Dear Clara,

If the failure probability of a hole rises exponentially towards small diameters over the whole range present, an array with a spread of diameters loses more holes on average than a uniform array of the same mean diameter. The six problems below derive the factor between the two, find which sites supply the failures, and apply both results to an array of ArF-exposed contact holes.

\textbf{Conventions.} A site fails if its hole is missing after development. The local CD $x$ is the diameter that the local conditions at a site would print if the hole opened, so a failed site has a value of $x$ too. Over the sites, $x$ is Gaussian with mean $x_0$ and standard deviation $s>0$. With $y=x-x_0$, its density is
\begin{equation}
g(y)=\frac{1}{\sqrt{2\pi}\,s}\,e^{-y^2/(2s^2)},\qquad -\infty<y<\infty .
\label{gauss}
\end{equation}
The failure law is built from the exponential
\begin{equation}
q(y)=p_0\,e^{-ky},\qquad k>0,\quad 0<p_0<1 ,
\label{law}
\end{equation}
where $p_0$ is its value at $x=x_0$. A probability cannot exceed one, so a site at $y$ fails with probability $p(y)=\min[1,q(y)]$. I write $M$ for the average of $q$ over the sites and $P$ for the average of $p$. Problems 1 to 3 treat $M$, and Problem 4 bounds the difference between $M$ and $P$.

\section*{Problem 1. Why a symmetric spread raises the mean}

(a) Express the expected number of failures among $N$ sites through $P$. (b) Show that $M>p_0$, although small and large holes are equally frequent, and find a lower bound on $M/p_0$.

\textbf{Solution.} (a) Let $F_i=1$ if site $i$ fails and $F_i=0$ otherwise. Given its local CD, the expectation of $F_i$ is $p(y_i)$. Averaging over $y_i$ gives $P=\int p\,g\,dy$, and summing over the sites gives
\begin{equation}
\langle n\rangle=\sum_{i=1}^{N}\langle F_i\rangle=NP .
\label{count}
\end{equation}
Expectations add whether or not the sites are independent, so correlations between neighbouring holes leave this mean unchanged.

(b) Pair a site at $+y$ with one at $-y$. The mean of $q$ over the pair is
\begin{equation}
\frac{q(y)+q(-y)}{2}=p_0\cosh(ky),
\label{pair}
\end{equation}
which exceeds $p_0$ for every $y\neq0$. The small hole adds more risk than the large hole removes. Since $g$ is even, $M$ is the average of Eq.~(\ref{pair}) over $g$. Every term in the power series of $\cosh$ is non-negative, so $\cosh(ky)\ge 1+k^2y^2/2$. With $\langle y^2\rangle=s^2$ this gives
\begin{equation}
\frac{M}{p_0}\ge 1+\frac{k^2s^2}{2}.
\label{lower}
\end{equation}

\section*{Problem 2. The inflation factor}

Evaluate $M$ in closed form.

\textbf{Solution.} The integrand $q\,g$ contains the exponent $-ky-y^2/(2s^2)$. Completing the square gives
\begin{equation}
-ky-\frac{y^2}{2s^2}=-\frac{(y+ks^2)^2}{2s^2}+\frac{k^2s^2}{2}.
\label{square}
\end{equation}
The last term does not depend on $y$ and comes out of the integral. What remains is a normalised Gaussian centred at $-ks^2$, whose integral is one. Hence
\begin{equation}
M=p_0\,e^{k^2s^2/2}.
\label{main}
\end{equation}
The factor $e^{k^2s^2/2}$ is the inflation. It depends on the product $ks$ alone, which is the change in $\ln q$ over one standard deviation of local CD. The first two terms of its expansion in $ks$ reproduce the bound (\ref{lower}).

\section*{Problem 3. Which sites supply the failures}

(a) Find the distribution of local CD weighted by each site's contribution to $M$. (b) What share of $M$ comes from sites smaller than $x_0$?

\textbf{Solution.} (a) The weight of sites at $y$ is $w(y)=q(y)g(y)/M$. Equations (\ref{square}) and (\ref{main}) turn it into
\begin{equation}
w(y)=\frac{1}{\sqrt{2\pi}\,s}\exp\!\left[-\frac{(y+ks^2)^2}{2s^2}\right].
\label{weight}
\end{equation}
The contributing sites form a Gaussian of unchanged width $s$, centred at
\begin{equation}
x_*=x_0-ks^2 .
\label{centre}
\end{equation}
The centre marks a balance. Going to smaller $x$, $\ln q$ rises at the rate $k$ per unit length, while $\ln g$ falls at the rate $|y|/s^2$. The two rates are equal at $|y|=ks^2$. Sites within one $s$ of $x_*$ supply 68.3\,\% of $M$. The exponential law has at the centre the value
\begin{equation}
q_*=p_0\,e^{k^2s^2},
\label{qstar}
\end{equation}
so $q_*$ exceeds $p_0$ by the square of the inflation factor.

(b) Let $\Phi(z)=(2\pi)^{-1/2}\int_{-\infty}^{z}e^{-t^2/2}dt$ be the normal distribution function. The point $y=0$ lies $ks$ standard deviations above the centre of $w$, so the share from $x<x_0$ is
\begin{equation}
\int_{-\infty}^{0}w(y)\,dy=\Phi(ks).
\label{share}
\end{equation}
For small $ks$ this tends to one half, and the failures then come almost evenly from both sides of the mean. The displacement of $x_*$ exceeds the width of $w$ if $ks>1$.

\section*{Problem 4. The ceiling at probability one}

Equation (\ref{main}) averages $q$, which exceeds one for small enough holes. (a) Compute $P$. (b) Bound the relative difference between $P$ and $M$. (c) Is $q_*\ll1$ a sufficient condition for $P\approx M$?

\textbf{Solution.} (a) The exponential reaches one at $y=-L$, with
\begin{equation}
L=\frac{\ln(1/p_0)}{k}.
\label{cap}
\end{equation}
Below $-L$ the failure probability is one; above it, $p=q$. The first range contributes $\Phi(-L/s)$. The second contributes $M$ times the weight of $w$ above $-L$. Define the margin $m$ as the distance from $-L$ up to the centre of $w$, in units of $s$:
\begin{equation}
m=\frac{L-ks^2}{s}=\frac{\ln(1/q_*)}{ks}.
\label{margin}
\end{equation}
Then
\begin{equation}
P=M\,\Phi(m)+\Phi(-L/s).
\label{capped}
\end{equation}

(b) The difference $M-P$ is the integral of $(q-1)g$ over $y<-L$. The integrand is positive there and smaller than $q\,g=Mw$, so
\begin{equation}
0<1-\frac{P}{M}<\Phi(-m).
\label{bound}
\end{equation}
The same bound covers the shares of Problem 3. The weight $w$ is a mixture of the true distribution of failed sites, with fraction $P/M$, and the normalised excess $(q-p)g/(M-P)$, with fraction $1-P/M$. Any share computed from $w$ therefore differs from the true share by at most $1-P/M$, which is less than $\Phi(-m)$.

(c) No. By Eq.~(\ref{margin}), a large $ks$ can make $m$ small even when $q_*$ is small. Take a model array with assumed values $ks=$ 5 and $q_*=$ 0.01. Its margin is 0.921, and Eq.~(\ref{capped}) puts $P$ below $M$ by 13.6\,\%. The sufficient condition is a large margin $m$: the exponential must stay below one at $x_*$ and for several $s$ below it. If $ks\le1$ and $q_*\le1$, then $m\ge\ln(1/q_*)$, and a sufficiently small $q_*$ secures the margin.

\section*{Problem 5. Changing the mean and splitting the spread}

Let the margin be large enough for $M$ to stand for $P$. Keep the dependence of $q$ on the absolute diameter $x$ fixed, and let the mean diameter of the array move from $x_0$ to $\mu$ at constant $s$. (a) What slope does a plot of $\ln M$ against $\mu$ have? (b) By how much must the mean rise to cancel the inflation? (c) How do two independent Gaussian contributions to the spread combine, and what does metrology noise do to the estimate?

\textbf{Solution.} (a) At the new mean diameter, the exponential law has the value $p_0e^{-k(\mu-x_0)}$. This replaces $p_0$ in Eq.~(\ref{main}):
\begin{equation}
\ln M(\mu)=\ln p_0-k(\mu-x_0)+\frac{k^2s^2}{2}.
\label{sweep}
\end{equation}
The slope is $-k$. A sweep of the mean diameter at constant $s$ thus returns the $k$ of the single-site law, while the height of the line includes the inflation. Reading $p_0$ directly off the line at $\mu=x_0$ would overestimate it by the factor $e^{k^2s^2/2}$.

(b) Setting $M(\mu)=p_0$ gives
\begin{equation}
\mu-x_0=\frac{ks^2}{2}.
\label{comp}
\end{equation}
In its mean failure rate, the spread acts like a loss of $ks^2/2$ in diameter across a uniform array. This is half the displacement of the contributing sites in Eq.~(\ref{centre}).

(c) Independent contributions add in variance, $s^2=s_1^2+s_2^2$, so their inflation factors multiply:
\begin{equation}
e^{k^2s^2/2}=e^{k^2s_1^2/2}\,e^{k^2s_2^2/2}.
\label{product}
\end{equation}
Independent Gaussian measurement noise of standard deviation $\sigma$ widens the recorded distribution to $\sqrt{s^2+\sigma^2}$ but closes no holes. Inserting the recorded width in Eq.~(\ref{main}) overestimates $M$ by the factor $e^{k^2\sigma^2/2}$. The remedy is to subtract $\sigma^2$ from the recorded variance first.

\section*{Problem 6. The ArF contact holes}

An array of contact holes exposed with an ArF laser has $k=$ 0.6 nm$^{-1}$ and a true local CD spread $s=$ 1.2 nm. For the model array, assume $p_0=$ 10⁻⁶ and 10⁸ sites. Find (a) the inflation and the expected number of failures, (b) the local CD of the contributing sites, (c) the effect of the ceiling, (d) the compensating change in mean diameter, (e) the spread that would limit the inflation to a target factor of 1.1, and (f) the error caused by an assumed metrology noise of 0.5 nm.

\textbf{Solution.} (a) The product is $ks=$ 0.720, and Eq.~(\ref{main}) gives
\begin{equation}
\frac{M}{p_0}=e^{k^2s^2/2}=\mbox{1.30} .
\label{number}
\end{equation}
The lower bound (\ref{lower}) is 1.26. A uniform array at $x_0$ would lose 100 holes on average. With $M$ in place of $P$ in Eq.~(\ref{count}), a step that part (c) justifies, the array with the spread loses 130. The inflation factor does not depend on the assumed $p_0$; the two counts do.

How fast does the inflation grow with the local CD spread? The plot shows $M/p_0$ from Eq.~(\ref{main}) and its lower bound (\ref{lower}) against $s$, with $k$ fixed at 0.6 nm$^{-1}$ and a vertical line at the array's spread of 1.2 nm. Both curves start flat at one and stay close together for small $s$, but the inflation then climbs ever more steeply and leaves the bound behind.

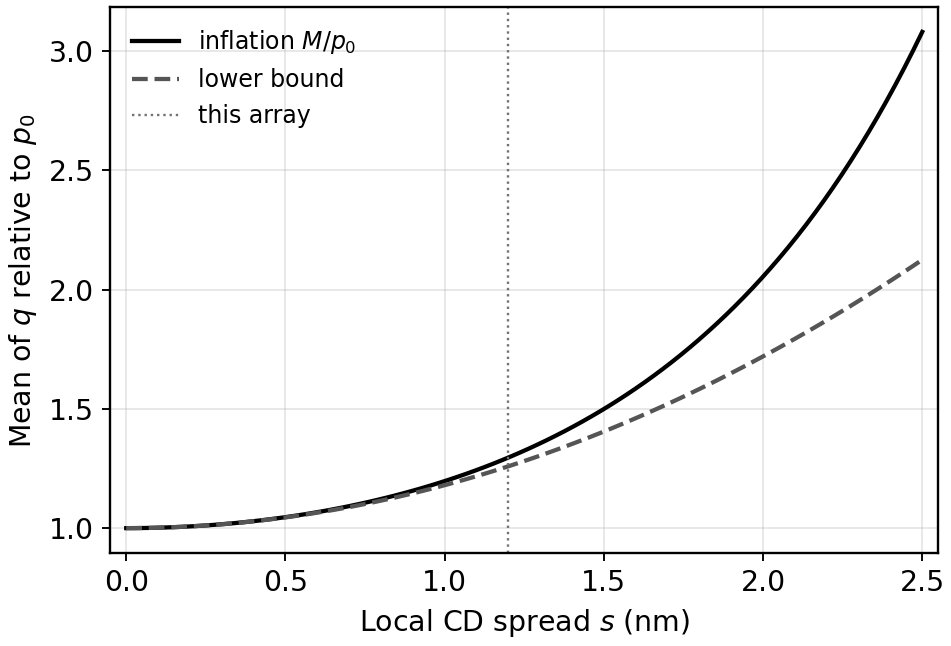

(b) The centre of the contributing sites lies $ks^2=$ 0.864 nm below the mean. This is less than one $s$, the standard deviation of the contributing sites around $x_*$. Sites smaller than $x_0$ make up half of the array and supply 76.4\,\% of the failures.

(c) At the centre, the exponential law has the value $q_*/p_0=$ 1.68 in units of $p_0$. It reaches one at $L=$ 23.0 nm below the mean. The margin is $m=$ 18.5, and the bound (\ref{bound}) on the relative difference between $P$ and $M$ is 1.86 × 10⁻⁷⁶. For this model array, the ceiling therefore changes none of the digits printed here.

(d) Equation (\ref{comp}) asks for a mean diameter larger by 0.432 nm, at unchanged $k$ and $s$, to bring the expected failures back to those of the uniform array at $x_0$.

(e) Solving $e^{k^2s_t^2/2}=r$ for the spread $s_t$ at a target factor $r$ gives
\begin{equation}
s_t=\frac{\sqrt{2\ln r}}{k}.
\label{target}
\end{equation}
For the stated target, $s_t=$ 0.728 nm. The spread would have to fall by 39.4\,\%.

(f) The noise would widen the recorded spread to 1.30 nm. Used without correction, that width gives an inflation of 1.36 and overestimates the mean failure rate by the factor 1.05. Subtracting the noise variance restores the value in Eq.~(\ref{number}).

Yours,

Henrik